KELDYSH INTERBAND IONISATION: FIELD AND MASS

Conventions. The light is a linearly polarised plane wave of angular frequency ω. I is its intensity inside a lossless, nonmagnetic medium of index n, F its peak macroscopic field there, and e > 0. The complete elliptic integrals take the parameter, not the modulus:
K(u) = ∫₀^{π/2} dx/√(1 − u sin²x), E(u) = ∫₀^{π/2} √(1 − u sin²x) dx.

My system is a model silica-like glass with gap Eg = 9 eV, lit at 800 nm with 10¹³ to 5 × 10¹³ W/cm². Assumed parameters: n = 1.45, conduction mass m_c = 1 m_e, valence (hole) mass m_v = 1 m_e. All numbers below belong to this model.

I evaluate three expressions, derived further down:

(1) γ = ω√(m Eg)/(eF)
(2) D = (2/π) Eg [√(1+γ²)/γ] E(1/(1+γ²)), N = ⌊D/ħω⌋ + 1
(3) w ∝ exp(−B), B = πN [K(κ) − E(κ)]/E(1/(1+γ²)), κ = γ²/(1+γ²)

D is the dressed gap, N the lowest open photon order (D/ħω not an integer), and w the weight of that order, without its prefactor.

WRONG ATTEMPT (the error is in its first line)

"The intensity gives the field through I = ½ε₀cF², and both carriers have the free mass, so m = m_e."

At 10¹³ W/cm² this gives F = 8.68 V/nm, γ = 1.94, N = 7 and B = 15.6.
At 5 × 10¹³ W/cm² it gives γ = 0.868, N = 8 and B = 7.90.
Wrong answer: w ∝ exp(−15.6) at the lower intensity and exp(−7.90) at the upper one.

THE SYMPTOM

Two balances fail at the lower intensity.

Energy flux. In the medium the flux is ½nε₀cF². Putting the attempt's field back in returns 1.45 × 10¹³ W/cm², not the 10¹³ W/cm² I started from.

Quiver energy. For large γ, (2) becomes D = Eg + e²F²/(4mω²). The added term must be the mean oscillation energy of the electron plus that of the hole, e²F²/(4m_cω²) + e²F²/(4m_vω²). At the attempt's own field the two carriers need 1.20 eV, while its mass supplies 0.598 eV. One carrier's share is missing.

THE FAULTY LINE

"I = ½ε₀cF² … so m = m_e." The first half uses the vacuum relation inside the glass. The second half uses a single-particle mass where the energy of a pair is needed. The replacements are

F = √(2I/(nε₀c)), 1/m = 1/m_c + 1/m_v.

MENDED DERIVATION

Pair energy. I take the Kane form ε(P) = Eg √(1 + P²/(m Eg)). At small P it is Eg + P²/(2m). The electron and the hole contribute P²/(2m_c) + P²/(2m_v), so m is the reduced mass, here 0.500 m_e.

Driven motion. With θ = ωt and drift momentum p along the field, P = p + (eF/ω) sin θ. Setting q = pω/(eF),

ε = Eg √(1 + (q + sin θ)²/γ²),

with γ as in (1).

Dressed gap. Averaging ε over a cycle at q = 0 gives D in (2). Amplitudes from successive cycles add in phase when the averaged pair energy equals a whole number of photons. Since ε is convex and even in P, the average is smallest at zero drift, and the lowest open order is N = ⌊D/ħω⌋ + 1.

Exponent at zero drift. In the saddle-point (Dykhne) treatment the transition weight is set by the complex time at which ε = 0. For q = 0 this is θ = ix with sinh x = γ. The weight is exp(−B₀), where

B₀ = (2Eg/ħω) ∫₀^{arsinh γ} √(1 − sinh²x/γ²) dx
= (2Eg/ħω) [√(1+γ²)/γ] [K(κ) − E(κ)].

Exponent at resonance. The N-photon condition needs some drift, which I take along the field and keep to second order in q. At q = 0,

∂²ε/∂q² − ε/(1+γ²) = Eg d/dθ { sin θ cos θ / [γ²(1+γ²) √(1 + sin²θ/γ²)] }.

The curly bracket returns to its starting value over a real cycle, and also around a loop enclosing the two conjugate zeros of ε. The cycle average is an integral of the first kind and B is proportional to one of the second kind. The terms linear in q vanish by symmetry under θ → −θ. Both quantities therefore grow by the same factor, 1 + q²/[2(1+γ²)]. The average has to grow from D to Nħω, so B = B₀ Nħω/D, which is (3).

Limit γ ≪ 1. Here K(κ) − E(κ) → πγ²/4. Because Nħω exceeds D by at most ħω, B exceeds B₀ by at most π[K(κ) − E(κ)]/E(1/(1+γ²)), which tends to zero. As ω → 0 at fixed F,

w ∝ exp[−π √m Eg^{3/2}/(2eħF)].

The frequency has dropped out: this is tunnelling.

Limit γ ≫ 1. Here K(κ) − E(κ) → ln(4γ) − 1 and E(1/(1+γ²)) → π/2. So B → 2N[ln(4γ) − 1], and

w ∝ (exp(1)/(4γ))^{2N} ∝ F^{2N} ∝ I^N,
N = ⌊(Eg + e²F²/(4mω²))/ħω⌋ + 1.

This is N-photon absorption. The power law holds between the intensities at which N steps up.

SIZE OF THE ERROR

With the mended field and mass:

10¹³ W/cm²: F = 7.21 V/nm, γ = 1.65, D = 9.77 eV, N = 7, B = 13.6.
5 × 10¹³ W/cm²: F = 16.1 V/nm, γ = 0.739, D = 12.3 eV, N = 8, B = 6.42.

γ passes through 1 within the intensity range, so I use (3) itself here and not one of its limits.

The wrong attempt makes w too small by a factor of 7.04 at the lower intensity and 4.40 at the upper one.

The two halves of the slip pull in opposite directions. At 10¹³ W/cm²:

vacuum field alone: B = 11.5, w multiplied by 8.49;
free mass alone: B = 17.9, w multiplied by 0.0136.

The vacuum field overstates the drive and raises w. The free mass makes the pair too heavy and lowers w. In this model the mass error wins, and part of it is hidden by the field error. Mending one half alone would leave w wrong by the factor belonging to the other.

B from (3) is plotted against the intensity in the glass for the mended calculation, the wrong attempt and each half of the slip alone, with Eg = 9 eV, a wavelength of 800 nm, n = 1.45, m_c = 1 m_e and m_v = 1 m_e held fixed. The wrong attempt lies above the mended curve over the whole range, between the mended curve and the one for the free mass alone, while the vacuum field alone lies below. Each upward jump marks an intensity at which N steps up.

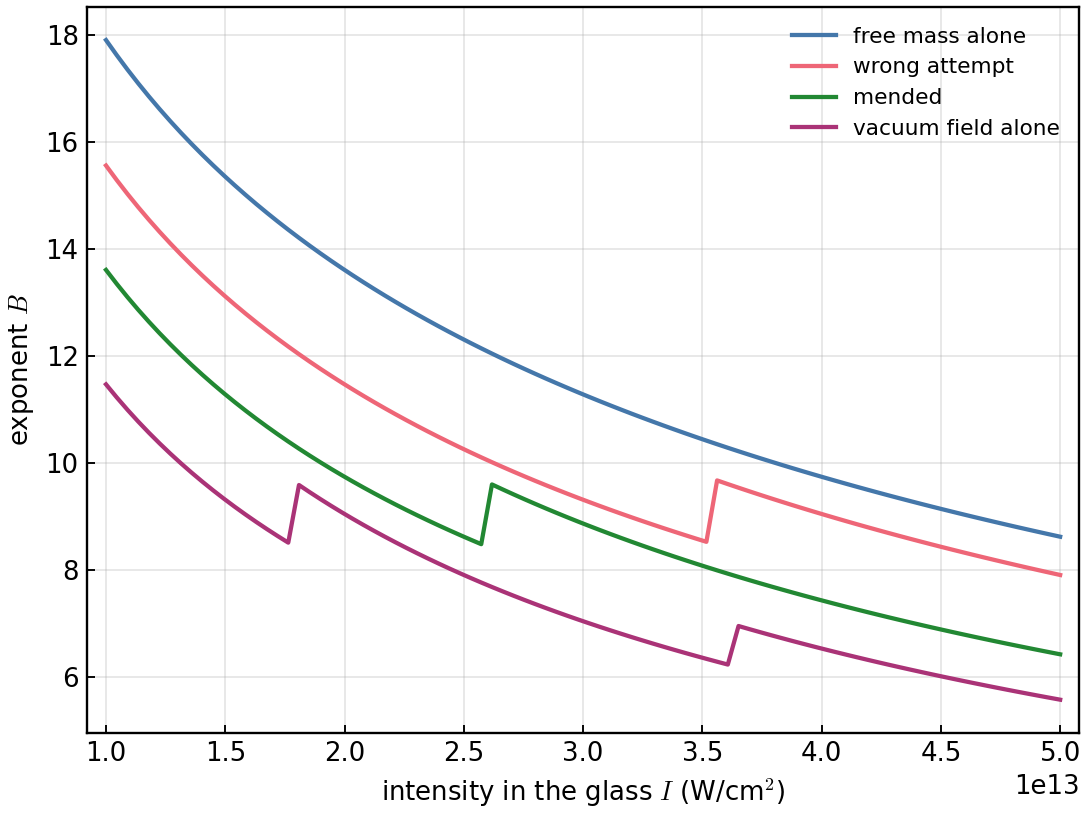

